Lifetime loss from line-edge roughness in the E-model

Two parallel metal lines are separated by a dielectric space of mean width s and held at a constant voltage V. Line-edge roughness makes the local width vary along the lines. Under the premises below, the characteristic life of the rough structure divided by that of a smooth structure of the same mean width is

t63(rough) / t63(smooth) = exp(−B g² σ² / 2), with g = γV/s².

Here σ is the standard deviation of the spacing, B the Weibull slope and γ the field acceleration factor.

1. Premises and conventions

(a) The structure is a chain of N segments of equal length. Segment i has one spacing sᵢ = s + δᵢ over its whole length. A positive δᵢ means a wider space.

(b) The deviations δᵢ are independent of each other and follow one Gaussian distribution with mean zero and standard deviation σ. The symbol σ refers to the spacing, not to the position of a single edge.

(c) The field in segment i is Eᵢ = V/sᵢ.

(d) For given spacings the segments fail independently. The probability that segment i has failed by time t is a Weibull distribution,

Fᵢ(t) = 1 − exp[−(t/ηᵢ)^B],

with the same slope B > 0 for all segments.

(e) The characteristic life ηᵢ of a segment follows the E-model,

ηᵢ = C exp(−γEᵢ) = C exp(−γV/sᵢ),

with the same constants C and γ > 0 for all segments. The exponential is natural, and γ has the unit of length per voltage.

(f) The structure fails when its first segment fails.

(g) N is large, and the local field is linearised in δᵢ. Section 6 derives the first correction to this linearisation.

The time t63 of any distribution is defined by F(t63) = 1 − 1/e. For a single segment this requires (t/ηᵢ)^B = 1, so its t63 equals ηᵢ.

2. From segments to the chain

By premise (f) the chain survives until t if every segment does. By premise (d) the survival probabilities multiply:

1 − F(t) = Π exp[−(t/ηᵢ)^B] = exp[−t^B Σ ηᵢ^(−B)],

where the product and the sum run over i = 1 to N. For given spacings this is again a Weibull distribution with slope B. Its characteristic life follows by setting the exponent to −1:

t63 = [Σ ηᵢ^(−B)]^(−1/B).

The lives therefore enter through their power −B. A short-lived segment adds more to the sum than a long-lived one.

For the smooth chain all spacings equal s, so each segment has the life η₀ = C exp(−γV/s). The sum has N equal terms:

t63(smooth) = [N η₀^(−B)]^(−1/B) = N^(−1/B) η₀.

For the rough chain, factor N η₀^(−B) out of the sum:

t63(rough) = N^(−1/B) η₀ × [(1/N) Σ (ηᵢ/η₀)^(−B)]^(−1/B).

Write r for the ratio of the two lives. The factor N^(−1/B) η₀ cancels, and the E-model gives

r = A^(−1/B), with A = (1/N) Σ exp[BγV(1/sᵢ − 1/s)].

No approximation has entered so far. The constant C has dropped out, and N remains only as the number of samples in the average A.

3. Linearising the field

The derivative of 1/sᵢ with respect to δᵢ at δᵢ = 0 is −1/s². To first order,

V/sᵢ = V/s − Vδᵢ/s².

The minus sign says that a narrower space has a higher field. Multiplication by γ turns the coefficient into g = γV/s², and the local life becomes

ηᵢ = η₀ exp(gδᵢ).

Thus g is the relative change of local life per unit change of spacing. With the abbreviation a = Bg, the average reads

A = (1/N) Σ exp(−aδᵢ).

4. The average over many segments

The terms exp(−aδᵢ) are independent and identically distributed. Their expectation is the Gaussian integral

M = ∫ exp(−aδ) exp[−δ²/(2σ²)] dδ / (σ√(2π)),

taken from −∞ to +∞. Completing the square in the exponent gives

−aδ − δ²/(2σ²) = −(δ + aσ²)²/(2σ²) + a²σ²/2.

The last term does not depend on δ and leaves the integral as a factor. What remains is a normalised Gaussian centred at −aσ², whose integral is 1. Therefore

M = exp(a²σ²/2).

To see how closely A approaches M, find the variance of one term. Replacing a by 2a in the same integral gives the mean square:

⟨exp(−2aδ)⟩ = exp(2a²σ²).

Subtracting M² = exp(a²σ²) and dividing by M² gives the relative variance of one term, exp(a²σ²) − 1. For the average of N independent terms it is smaller by the factor N:

Var(A)/M² = [exp(a²σ²) − 1]/N.

This tends to zero as N grows with a and σ fixed. By Chebyshev's inequality A then converges in probability to M. Since A^(−1/B) is a continuous function of A for A > 0, the ratio r converges to M^(−1/B).

Insert a = Bg:

r = [exp(B²g²σ²/2)]^(−1/B) = exp(−Bg²σ²/2).

This is the stated result. One factor B has cancelled: B² comes from the variance of the exponent, and 1/B comes from converting the sum back into a time.

5. What the result says

Direction of the effect. The exponent is negative for every σ > 0, so roughness shortens the life although the mean spacing is unchanged. The arithmetic mean of the local lives moves the other way. Replacing −a by g in the Gaussian integral gives

⟨ηᵢ⟩/η₀ = exp(+g²σ²/2),

which exceeds 1. Averaging local lives would thus give the wrong sign, because a chain fails at its first failing segment.

Where the failures come from. The completed square shows that the weight exp(−aδ) shifts the spacing distribution without changing its width. Weighted by their contribution to the failure rate, the segments are distributed about the spacing

s − Bgσ².

The equivalent smooth spacing. In the linearised model, a smooth chain whose spacing is changed by Δ has its life multiplied by exp(gΔ). Equating this factor to r gives

Δ = −Bgσ²/2.

The rough chain lives as long as a smooth chain that is narrower by Bgσ²/2. This is half the shift of the weighted spacing distribution.

Scaling. At fixed s, B and γ, the magnitude of ln r grows as V²σ². In terms of the mean-spacing field E = V/s, for which g = γE/s, the result becomes

ln r = −(B/2)(γE)²(σ/s)².

At fixed E, B and γ, the relative roughness σ/s therefore sets the loss.

6. The first correction to the linearised field

Without linearisation, the exponent in A is

BγV(1/sᵢ − 1/s) = −aδᵢ/(1 + δᵢ/s).

A Gaussian without cut-off cannot be combined with this form. It gives a nonzero density at sᵢ = 0, where exp(BγV/sᵢ) grows too fast to be integrated from the positive side. For this section the distribution is therefore cut at |δ| = 6σ, with 6σ < s, and normalised again.

Expand the exponent in powers of 1/s at fixed a and σ:

−aδ/(1 + δ/s) = −aδ + aδ²/s + terms of order 1/s².

To first order in 1/s, the logarithm of the average gains (a/s) times the mean of δ², taken with the weight exp(−aδ). Using the moments of the uncut shifted Gaussian, which has mean −aσ² and variance σ², this mean is σ² + a²σ⁴. Hence

ln r ≈ −(1/B)[a²σ²/2 + (aσ² + a³σ⁴)/s].

The added term has the same sign as the leading one, so curvature of the field increases the loss. Dividing the added term by the leading term gives the relative correction to ln r:

κ = 2/(as) + 2aσ²/s.

Since as = BγV/s, a small relative correction to ln r requires BγV/s to be large compared with 2, and 2Bgσ²/s to be small compared with 1. Small σ/s alone does not ensure the first condition. At the voltage

V₁ = 2s/(Bγ)

the first part of κ equals 1, and the correction is then at least as large as the term that was kept.

7. Correlated edges

Let the two edges that bound the space have position deviations x₁ and x₂, measured along the same axis, with the second edge on the positive side. Then δ = x₂ − x₁. Take x₁ and x₂ as jointly Gaussian with mean zero, equal standard deviation σₑ and correlation coefficient ρ < 1. Their difference is Gaussian, with variance

σ² = σₑ² + σₑ² − 2ρσₑ² = 2σₑ²(1 − ρ).

Edges that move together (ρ > 0) leave less spacing variation than uncorrelated edges of the same σₑ. For ρ = 0 the spacing variance would be σ²/(1 − ρ). Since ln r is proportional to the spacing variance, the ratio for uncorrelated edges is

r(uncorrelated) = r^(1/(1 − ρ)).

This correlation acts across the space, between facing edges. It is separate from premise (b), which concerns different segments along the line.

8. Numerical illustration

Consider a model dielectric space made by spacer patterning, with mean width s = 30 nm and spacing standard deviation σ = 0.5 nm. The following model parameters are assumed: stress voltage V = 15 V, field acceleration factor γ = 40 nm/V, Weibull slope B = 1.5, edge correlation ρ = 0.8 and number of segments N = 10⁶. The results belong to this model.

The mean-spacing field is V/s = 0.500 V/nm. The sensitivity of the local life to spacing is

g = γV/s² = 0.667 nm⁻¹.

The exponent and the life ratio follow:

ln r = −Bg²σ²/2 = −0.0833
r = exp(ln r) = 0.920

Roughness removes 8.00 percent of the characteristic life. The equivalent smooth space is narrower than the mean by Bgσ²/2 = 0.125 nm, and the spacing distribution weighted by the contribution to the failure rate is centred 0.250 nm below the mean spacing.

For the assumed N, the relative standard deviation of the average A is 5.33 × 10⁻⁴. The replacement of A by M is therefore justified here to that relative accuracy.

The first-order correction to the linearised field is κ = 8.33 percent of ln r. Numerical integration with the full reciprocal spacing and the cut at 6σ gives a life ratio of 0.913, compared with 0.920 from the linearised formula. The voltage at which the first part of κ reaches 1 is V₁ = 1 V.

The life ratio t63(rough)/t63(smooth) in the limit of large N is plotted against the spacing standard deviation σ, with s = 30 nm, V = 15 V, γ = 40 nm/V and B = 1.5 held fixed; the full calculation is cut at 6σ. Both curves fall from 1 as σ grows. The full reciprocal spacing gives the shorter life, and its distance from the linearised result widens over the plotted range.

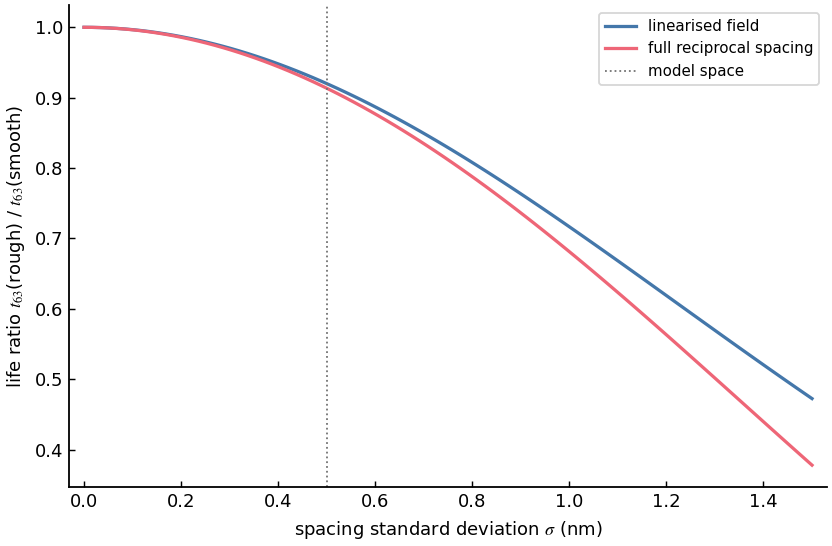

The assumed edge correlation implies a single-edge standard deviation σₑ = 0.791 nm. Uncorrelated edges with this same σₑ would give, in the linearised model, a life ratio of 0.659. In this model the correlation between the facing edges thus reduces the life loss from 34.1 percent to 8.00 percent.